# Dopant dose at a 54.7° silicon edge

**Question.** I have a free-standing silicon bar, left between two parallel openings etched through a (001) wafer from its top side. The sidewalls are {111} planes, so the bar is wider at the bottom than at the top, and its two lower edges are sharp. During predeposition all four faces are held at the same surface concentration. If I multiply the planar dose per area by the perimeter of the cross-section, the silicon near each edge is counted for both adjoining faces. What is the correction for an edge of arbitrary angle, and how large is it for this bar?

**Answer.** A straight edge with silicon angle $\gamma$ changes the dose per unit length of edge by

$$\Delta N=-c(\gamma)\,C_sDt,\qquad c(\gamma)=\int_0^\infty\frac{4\sinh[(\pi-\gamma)u]}{\sinh(\pi u)\cosh(\gamma u)}\,du .$$

The problems below derive this and then apply it to the bar.

**Premises and conventions.** The diffusivity $D$ is constant. The silicon is free of the dopant at $t=0$, and its faces are held at $C_s$ for $t>0$. Nothing varies along the edge. The angle $\gamma$ is measured through the silicon, with $0<\gamma<2\pi$, so a convex edge has $\gamma<\pi$ and the floor corner of a trench has $\gamma>\pi$. The correction $\Delta N$ is the dose per unit edge length minus the planar dose per area times the face width, with each face measured up to the edge.

---

## Problem 1: the flat face and the right-angled edge

*Find the planar dose per area, and the correction for $\gamma=\pi/2$.*

**Solution.** A flat face at $x=0$ gives

$$C=C_s\,E(x),\qquad E(x)=\operatorname{erfc}\frac{x}{2\sqrt{Dt}} .$$

Since $\int_0^\infty\operatorname{erfc}(z)\,dz=1/\sqrt\pi$, the planar dose per area is

$$Q=C_s\int_0^\infty E(x)\,dx=2C_s\sqrt{\frac{Dt}{\pi}} .$$

Now let silicon fill $x>0$, $y>0$. The quantity $1-C/C_s$ obeys the diffusion equation, vanishes on both faces and equals 1 at the start. The product $[1-E(x)][1-E(y)]$ meets all three conditions, because each factor solves the one-dimensional equation. Hence

$$\frac{C}{C_s}=E(x)+E(y)-E(x)E(y).$$

The first two terms are the planar profiles of the two faces. The third is the correction:

$$\Delta N=-C_s\left(\int_0^\infty E\,dx\right)^2=-\frac4\pi\,C_sDt .$$

So $c(\pi/2)=4/\pi$.

---

## Problem 2: an edge of angle π/3

*Find the correction for $\gamma=\pi/3$ with a Laplace transform in time.*

**Solution.** Let $\tilde C(s)=\int_0^\infty e^{-st}C\,dt$, and define $v=s\tilde C/C_s$ and $\kappa=\sqrt{s/D}$. With zero initial concentration the diffusion equation becomes

$$\nabla^2v=\kappa^2v,\qquad v=1\ \text{on the faces}.$$

Any function $e^{-\kappa\,\mathbf n\cdot\mathbf r}$ with a unit vector $\mathbf n$ solves this equation. Let $r$ be the distance from the edge and $\psi$ the angle from one face. Three such functions suffice:

$$v=e^{-\kappa r\sin\psi}+e^{-\kappa r\sin(\pi/3-\psi)}-e^{-\kappa r\cos(\psi-\pi/6)} .$$

At $\psi=0$ the first term is 1, and the other two cancel because $\sin(\pi/3)=\cos(\pi/6)$. Exchanging $\psi$ and $\pi/3-\psi$ leaves $v$ unchanged, so $v=1$ on the second face too.

The transformed flux density into the silicon through the face $\psi=0$ is

$$\tilde J=-\frac{DC_s}{s}\,\frac1r\frac{\partial v}{\partial\psi}\bigg|_{\psi=0}
=\frac{DC_s\kappa}{s}\left(1-e^{-\sqrt3\,\kappa r/2}\right).$$

The term 1 in the bracket is the planar flux. The shortfall, integrated along the face, is

$$\frac{DC_s\kappa}{s}\int_0^\infty e^{-\sqrt3\,\kappa r/2}\,dr=\frac{2}{\sqrt3}\,\frac{DC_s}{s}.$$

Two faces give $(4/\sqrt3)\,DC_s/s$. Since $1/s$ is the transform of the constant 1, the edge lowers the uptake at the constant rate $(4/\sqrt3)\,DC_s$. Integration over time gives

$$\Delta N=-\frac{4}{\sqrt3}\,C_sDt,\qquad c(\pi/3)=\frac4{\sqrt3}.$$

---

## Problem 3: the field at an arbitrary edge

*Solve $\nabla^2v=\kappa^2v$ with $v=1$ on the faces of a wedge of angle $\gamma$.*

**Solution.** The separated solutions needed here contain the modified Bessel function of imaginary order,

$$K_{iu}(x)=\int_0^\infty e^{-x\cosh p}\cos(up)\,dp .$$

Two of its properties carry the calculation.

1. The definition is a cosine transform. Its inversion, continued to $p=i\varphi$, reads
$$\frac2\pi\int_0^\infty K_{iu}(x)\cosh(u\varphi)\,du=e^{-x\cos\varphi},\qquad|\varphi|<\frac\pi2 .$$
2. Shifting the integration path by $i\delta$ gives the bound
$$|K_{iu}(x)|\le e^{-\delta u}K_0(x\cos\delta),\qquad0\le\delta<\frac\pi2 .$$

Let $\theta$ be the angle from the bisector, so that the faces are at $\theta=\pm\gamma/2$. Each product $K_{iu}(\kappa r)\cosh(u\theta)$ solves the equation. Take

$$v=\frac2\pi\int_0^\infty K_{iu}(\kappa r)\,\frac{\cosh(\pi u/2)\cosh(u\theta)}{\cosh(\gamma u/2)}\,du .$$

To read off its values at a face, put $\psi=\gamma/2-\theta$, the angle from the face $\theta=\gamma/2$. By the addition theorems,

$$\frac{\cosh\frac{\pi u}2\,\cosh\!\left[u\left(\frac\gamma2-\psi\right)\right]}{\cosh\frac{\gamma u}2}
=\cosh\!\left[u\left(\frac\pi2-\psi\right)\right]+\sinh(u\psi)\,\frac{\sinh\frac{(\pi-\gamma)u}2}{\cosh\frac{\gamma u}2}.$$

Property 1 with $\varphi=\pi/2-\psi$ turns the first term into a planar profile:

$$v=e^{-\kappa r\sin\psi}+\frac2\pi\int_0^\infty K_{iu}(\kappa r)\,\sinh(u\psi)\,\frac{\sinh\frac{(\pi-\gamma)u}2}{\cosh\frac{\gamma u}2}\,du .$$

By the symmetry about the bisector it is enough to consider $0\le\psi\le\gamma/2$. There the factor multiplying $K_{iu}$ grows more slowly than $e^{\delta u}$ for a suitable $\delta<\pi/2$, so property 2 makes the integral converge absolutely. The conditions are then met as follows.

- **On the faces:** at $\psi=0$ the integral vanishes and $v=1$. Since $v$ is even in $\theta$, the other face has $v=1$ as well.
- **Far from the edge:** the integral tends to zero by property 2, which leaves the planar profile.
- **At the edge:** for small $x$, $K_{iu}(x)$ oscillates in $u$ as $\sin[u\ln(x/2)-\arg\Gamma(1+iu)]$ with an amplitude proportional to $1/u$ at small $u$. The factor multiplying it is proportional to $u^2$ there, so the Riemann–Lebesgue lemma sends the integral to zero and $v\to1$.

Thus $v$ is bounded and has the required boundary values. By the maximum principle it is the solution sought.

---

## Problem 4: from the field to the dose

*Integrate the flux along both faces and obtain $c(\gamma)$.*

**Solution.** Differentiating the last form of $v$ at $\psi=0$ gives the planar flux minus a shortfall. In the transformed variables the shortfall of one face is

$$\tilde S(r)=\frac{DC_s}{s}\,\frac{2}{\pi r}\int_0^\infty K_{iu}(\kappa r)\,u\,h(u)\,du,\qquad h(u)=\frac{\sinh\frac{(\pi-\gamma)u}2}{\cosh\frac{\gamma u}2}.$$

For the integral over $r$, insert a factor $(\kappa r)^\mu$ with $\mu>0$ and let $\mu\to0$ at the end. Property 2 permits the exchange of the two integrations. The Mellin transform of the Bessel function is

$$\int_0^\infty x^{\mu-1}K_{iu}(x)\,dx=2^{\mu-2}\left|\Gamma\!\left(\frac{\mu+iu}2\right)\right|^2 ,$$

and its limit for $u>0$ follows from $|\Gamma(ib)|^2=\pi/[b\sinh(\pi b)]$:

$$\lim_{\mu\to0}2^{\mu-2}\left|\Gamma\!\left(\frac{\mu+iu}2\right)\right|^2=\frac{\pi}{2u\sinh(\pi u/2)} .$$

Two points justify taking this limit under the integrals.

- **In the $u$ integral:** near $u=0$ the squared gamma function is bounded by a constant times $1/u^2$, while $u\,h(u)$ is proportional to $u^2$. At large $u$ the product decays exponentially, uniformly for $0<\mu\le1$.
- **In the $r$ integral:** the shortfall has one sign. For $\gamma<\pi$ the maximum principle puts $v$ above the planar profile of the face, which makes the slope at the face less steep. For $\gamma>\pi$ it puts $v$ below that profile, which makes the slope steeper. Monotone convergence covers $\kappa r<1$, and the factor $(\kappa r)^\mu\le\kappa r$ covers $\kappa r>1$.

The shortfall of one face is therefore

$$\int_0^\infty\tilde S\,dr=\frac{DC_s}{s}\int_0^\infty\frac{\sinh\frac{(\pi-\gamma)u}2}{\sinh\frac{\pi u}2\,\cosh\frac{\gamma u}2}\,du .$$

Add the equal contribution of the second face and replace $u$ by $2u$. The sum is $c(\gamma)\,DC_s/s$, with

$$c(\gamma)=\int_0^\infty\frac{4\sinh[(\pi-\gamma)u]}{\sinh(\pi u)\cosh(\gamma u)}\,du .$$

As in Problem 2, the factor $1/s$ means a constant rate. Hence

$$\boxed{\Delta N=-c(\gamma)\,C_sDt}$$

---

## Problem 5: values and signs

*Recover the two special angles, and find which corners gain dose.*

**Solution.** For $\gamma=\pi/2$, use $\sinh(\pi u)=2\sinh(\pi u/2)\cosh(\pi u/2)$:

$$c(\pi/2)=\int_0^\infty\frac{2\,du}{\cosh^2(\pi u/2)}=\frac4\pi .$$

For $\gamma=\pi/3$, put $a=\pi u/3$. Then $\sinh2a/(\sinh3a\,\cosh a)=2/(3+4\sinh^2a)$. With $z=\tanh a$,

$$c(\pi/3)=\frac{24}\pi\int_0^\infty\frac{da}{3+4\sinh^2a}=\frac{24}{\pi}\int_0^1\frac{dz}{3+z^2}=\frac4{\sqrt3}.$$

Both agree with the separate solutions above.

The sign of the integrand is the sign of $\pi-\gamma$. A convex edge therefore loses dose relative to the planar count, a flat face has $c=0$, and a re-entrant corner gains dose.

The silicon angle $\gamma$ is varied from 30° to 330° in the plot of $c(\gamma)$, which does not depend on $D$, $t$ or $C_s$. The coefficient rises steeply as a convex edge becomes sharper, crosses zero at the flat face and changes much more slowly for re-entrant corners. The two marked values are those found separately in Problems 1 and 2.

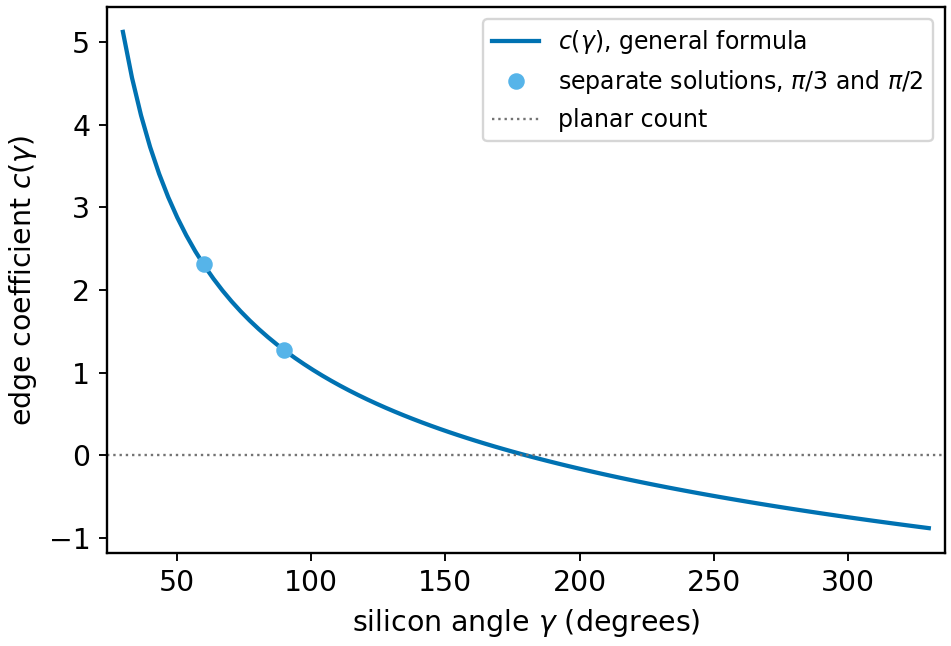

For the etched shapes, take the angle between a (001) face and a (111) face. Their normals $(0,0,1)$ and $(1,1,1)$ enclose

$$\beta=\arccos\frac1{\sqrt3},$$

which is 54.7°. Numerical integration gives:

| Corner | Silicon angle | Degrees | $c$ |
|---|---|---|---|
| sharp edge of the bar | $\beta$ | 54.7 | 2.592 |
| right-angled fin edge | $\pi/2$ | 90.0 | 1.273 |
| blunt edge of the bar | $\pi-\beta$ | 125.3 | 0.6114 |
| flat floor meeting a {111} trench wall | $\pi+\beta$ | 234.7 | −0.4010 |
| right-angled trench floor corner | $3\pi/2$ | 270.0 | −0.6020 |

---

## Problem 6: adding edges together

*Test the sum of planar and edge terms on a bar of square cross-section with side $a$.*

**Solution.** Let $\tau=Dt/a^2$. A slab of thickness $a$ with both faces held at $C_s$ has, by its Fourier series, the unfilled fraction

$$f=\sum_{k=0}^\infty\frac{8}{(2k+1)^2\pi^2}\,e^{-(2k+1)^2\pi^2\tau}.$$

The product solution of Problem 1 carries over to the square, whose filled fraction is $1-f^2$. While the profiles from opposite faces do not overlap, the slab holds two planar doses, so $f=1-4\sqrt{\tau/\pi}$ and

$$1-f^2=8\sqrt{\frac\tau\pi}-\frac{16\,\tau}\pi .$$

Multiplied by $a^2C_s$, this is $4aQ-4\,(4/\pi)\,C_sDt$: the perimeter times the planar dose, minus one correction for each of the four edges. At $\tau=$ 0.01 the series gives a filled fraction of 0.400422, and the formula gives 0.400422.

For a polygonal cross-section of perimeter $P$ with separated edge regions, the dose per unit length is accordingly

$$N=2C_sP\sqrt{\frac{Dt}\pi}-C_sDt\sum_jc(\gamma_j).$$

---

## Problem 7: the anisotropically etched silicon bar

*The bar has a top width $w=$ 1000 nm and a thickness $H=$ 1000 nm. The predeposition lasts 1000 s. Take an assumed diffusivity $D=$ 10⁻¹³ cm²/s and an assumed surface concentration $C_s=$ 10¹⁸ cm⁻³. Find the loss at one sharp edge and the dose of the whole bar per unit length.*

**Solution.**

**Edge angles.** The openings narrow downward, so the bar widens downward. The outward normal of a sidewall is tilted up by the angle $\beta$ from the top normal. The silicon angle is $\pi-\beta$ at each upper edge and $\beta$ at each lower edge. The four angles add up to $2\pi$, as they must in a quadrilateral.

**Separation of the edges.** The diffusion length $\sqrt{Dt}$ is 100 nm. At a depth $H$ the planar profile of one face has fallen to 1.5 × 10⁻¹² of $C_s$. The edges are therefore treated as separate wedges.

**One sharp edge.** The planar dose is $Q=$ 1.13 × 10¹³ cm⁻². The loss per unit length of a lower edge is

$$|\Delta N|=c(\beta)\,C_sDt ,$$

which is 2.59 × 10⁸ cm⁻¹. This is 2.04 times the loss at a right-angled edge under the same conditions. It can also be expressed as a strip of flat face that receives no dopant. Setting $Q\,b=c\,C_sDt$ gives the strip width

$$b=\frac{c(\beta)}2\sqrt{\pi Dt},$$

here 230 nm, counted once for the edge and not once per face.

**The whole bar.** Since $\tan\beta=\sqrt2$ and $\sin\beta=\sqrt{2/3}$, the bottom width is $w+\sqrt2\,H$ and each sidewall has the width $\sqrt{3/2}\,H$. The perimeter of the cross-section is

$$P=2w+\left(\sqrt2+\sqrt6\right)H ,$$

or 5864 nm. The terms of the dose are:

| Contribution | Dose per unit length (cm⁻¹) |
|---|---|
| planar count, $QP$ | 6.616 × 10⁹ |
| two sharp edges, $-2c(\beta)C_sDt$ | −5.18 × 10⁸ |
| two blunt edges, $-2c(\pi-\beta)C_sDt$ | −1.22 × 10⁸ |
| total | 5.976 × 10⁹ |

The edges lower the dose by 9.68 % of the planar count in this model. The two sharp edges account for 80.9 % of that reduction.

**Dependence on time.** The relative correction is

$$\frac{|\Delta N|}{QP}=\frac{\sqrt{\pi Dt}}{2P}\sum_jc(\gamma_j).$$

It grows as $\sqrt t$ and falls as $1/P$ when the bar is scaled up in proportion. The assumed $C_s$ cancels from it, so within these premises the percentage depends on the shape of the bar and on the ratio of $\sqrt{Dt}$ to its size.